# Heat flux through a thin film with ballistic-diffusive equations

## Wrong attempt

**The flux reached at the end of this section is wrong.**

I take a model semiconductor film of thickness $L$ between two black contacts. Each contact absorbs every arriving phonon and emits isotropically at its own temperature. The contact at $x=0$ is hotter by $\Delta T$. The phonons have one speed $v$, one relaxation time $\tau$, mean free path $\Lambda=v\tau$ and constant volumetric heat capacity $C$. Scattering is isotropic and conserves energy. I count intensities and energy densities from equilibrium at the cold contact's temperature, and write $\mathrm{Kn}=\Lambda/L$.

I split the intensity into $I_b$, emitted by the contacts and not yet scattered, and $I_m$, the rest:

$$\frac1v\partial_t I_b+\boldsymbol\Omega\cdot\nabla I_b=-\frac{I_b}{\Lambda},\qquad
\frac1v\partial_t I_m+\boldsymbol\Omega\cdot\nabla I_m=\frac{1}{\Lambda}\left[\frac{v(u_b+u_m)}{4\pi}-I_m\right].$$

Here $u=\frac1v\int I\,d\Omega$ and $\mathbf q=\int\boldsymbol\Omega I\,d\Omega$ for each part. Integrating over directions gives

$$\partial_t u_b+\nabla\cdot\mathbf q_b=-\frac{u_b}{\tau},\qquad \partial_t u_m+\nabla\cdot\mathbf q_m=\frac{u_b}{\tau}.$$

For the medium part I use the P1 form $I_m=(v u_m+3\,\mathbf q_m\cdot\boldsymbol\Omega)/4\pi$. Its first moment gives

$$\tau\,\partial_t\mathbf q_m+\mathbf q_m=-\frac kC\nabla u_m,\qquad k=\frac{Cv\Lambda}{3}.$$

I apply $\tau\partial_t+1$ to the medium energy balance, subtract the divergence of the flux equation, and insert the ballistic balance:

$$\tau\,\partial_t^2u_m+\partial_t u_m=\frac kC\nabla^2u_m-\nabla\cdot\mathbf q_b.$$

In steady state $I_b$ decays as $e^{-s/\Lambda}$ along a path $s$ from the hot contact, so

$$q_b(x)=\frac{Cv\Delta T}{2}\int_0^1\mu\,e^{-x/(\Lambda\mu)}d\mu=\frac{Cv\Delta T}{4}\,2E_3(x/\Lambda),\qquad E_n(z)=\int_1^\infty\frac{e^{-zt}}{t^n}\,dt.$$

The total flux $q=q_b-(k/C)\,u_m'$ is constant in $x$. Averaging it over the film gives

$$q=\frac1L\int_0^L q_b\,dx+\frac{k}{CL}\,[u_m(0)-u_m(L)].$$

I now set $u_m(0)=C\Delta T$ and $u_m(L)=0$, and obtain

$$q_{\text{wrong}}=Cv\Delta T\left\{\frac{\mathrm{Kn}}2\left[\frac13-E_4(1/\mathrm{Kn})\right]+\frac{\mathrm{Kn}}3\right\}.$$

For numbers I take $L$ = 10 nm and $\Delta T$ = 1 K, with assumed model parameters $\Lambda$ = 100 nm, $v$ = 3000 m/s and $C$ = 1.5 × 10⁶ J/(m³ K). Then Kn = 10 and $q_{\text{wrong}}$ = 1.60 × 10¹⁰ W/m².

## Symptom

The hot contact emits $Cv\Delta T/4$ = 1.12 × 10⁹ W/m² relative to the cold one. Scattering turns non-negative intensity into non-negative intensity, so the flux returning to the hot contact cannot be negative. The net flux therefore cannot exceed the emission. Mine is 14.2 times the emission.

## Faulty line

The fault is "$u_m(0)=C\Delta T$ and $u_m(L)=0$". The contact temperature fixes the emitted intensity, and that intensity is already in $I_b$. At $x=0$ the ballistic part holds $u_b=C\Delta T/2$, so my line raises the total to $3C\Delta T/2$. The hot contact's temperature has been counted twice. At the cold contact, too, the line prescribes an energy density where the condition concerns incoming phonons.

## Mended derivation

No medium phonon starts at a contact. The P1 form cannot meet this direction by direction, so I require zero incoming medium flux. With $\mathbf n$ the normal pointing into the film,

$$\int_{\boldsymbol\Omega\cdot\mathbf n>0}I_m\,\boldsymbol\Omega\cdot\mathbf n\,d\Omega=\frac{v u_m}{4}+\frac{\mathbf n\cdot\mathbf q_m}{2}=0.$$

Thus $u_m=-(2/v)\,\mathbf n\cdot\mathbf q_m$. Applying $\tau\partial_t+1$ and using the flux equation gives

$$\tau\,\partial_t u_m+u_m=\frac{2\Lambda}{3}\,\mathbf n\cdot\nabla u_m.$$

In the steady film, $\mathbf n$ points along $+x$ at the hot contact and along $-x$ at the cold one:

$$u_m(0)=-\frac2v[q-q_b(0)],\qquad u_m(L)=\frac2v[q-q_b(L)].$$

I put these into the averaged flux:

$$q\left(1+\frac{4\,\mathrm{Kn}}3\right)=\frac1L\int_0^Lq_b\,dx+\frac{2\,\mathrm{Kn}}3\,[q_b(0)+q_b(L)].$$

With $q_b(0)=Cv\Delta T/4$ and $q_b(L)=\frac12Cv\Delta T\,E_3(1/\mathrm{Kn})$,

$$q=Cv\Delta T\;\frac{\mathrm{Kn}\left[\frac13+\frac13E_3(1/\mathrm{Kn})-\frac12E_4(1/\mathrm{Kn})\right]}{1+\frac43\mathrm{Kn}}.$$

This tends to $Cv\Delta T/4$ for $\mathrm{Kn}\to\infty$ and approaches $k\Delta T/L$ for $\mathrm{Kn}\to0$.

## Size of the error

The Cattaneo equation, $\tau\partial_t\mathbf q+\mathbf q=-k\nabla T$, with the contact temperatures imposed on $T$, gives the steady flux $k\Delta T/L=Cv\Delta T\,\mathrm{Kn}/3$. At Kn = 10:

| Calculation | Flux (W/m²) | Ratio to mended flux |
|---|---|---|
| Wrong attempt | 1.60 × 10¹⁰ | 15.6 |
| Cattaneo | 1.50 × 10¹⁰ | 14.6 |
| Mended | 1.03 × 10⁹ | 1 |

The wrong flux is the Cattaneo flux plus the film average of $q_b$. The slip thus makes the ballistic-diffusive result larger than the Cattaneo flux, while the mended flux lies below the emission limit.

The mended flux follows the Cattaneo flux at small Kn and levels off towards the emission limit at large Kn, while the wrong flux lies above both throughout and crosses that limit. The plot shows the three steady fluxes against Kn, each divided by the hot contact's emission $Cv\Delta T/4$; in this form they depend on Kn alone.

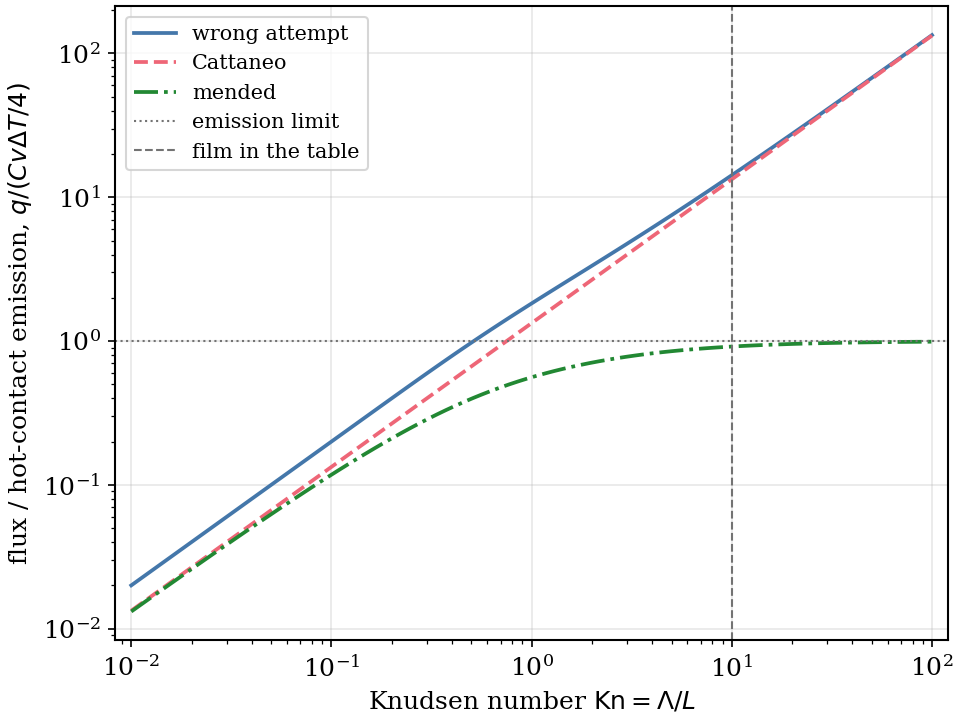

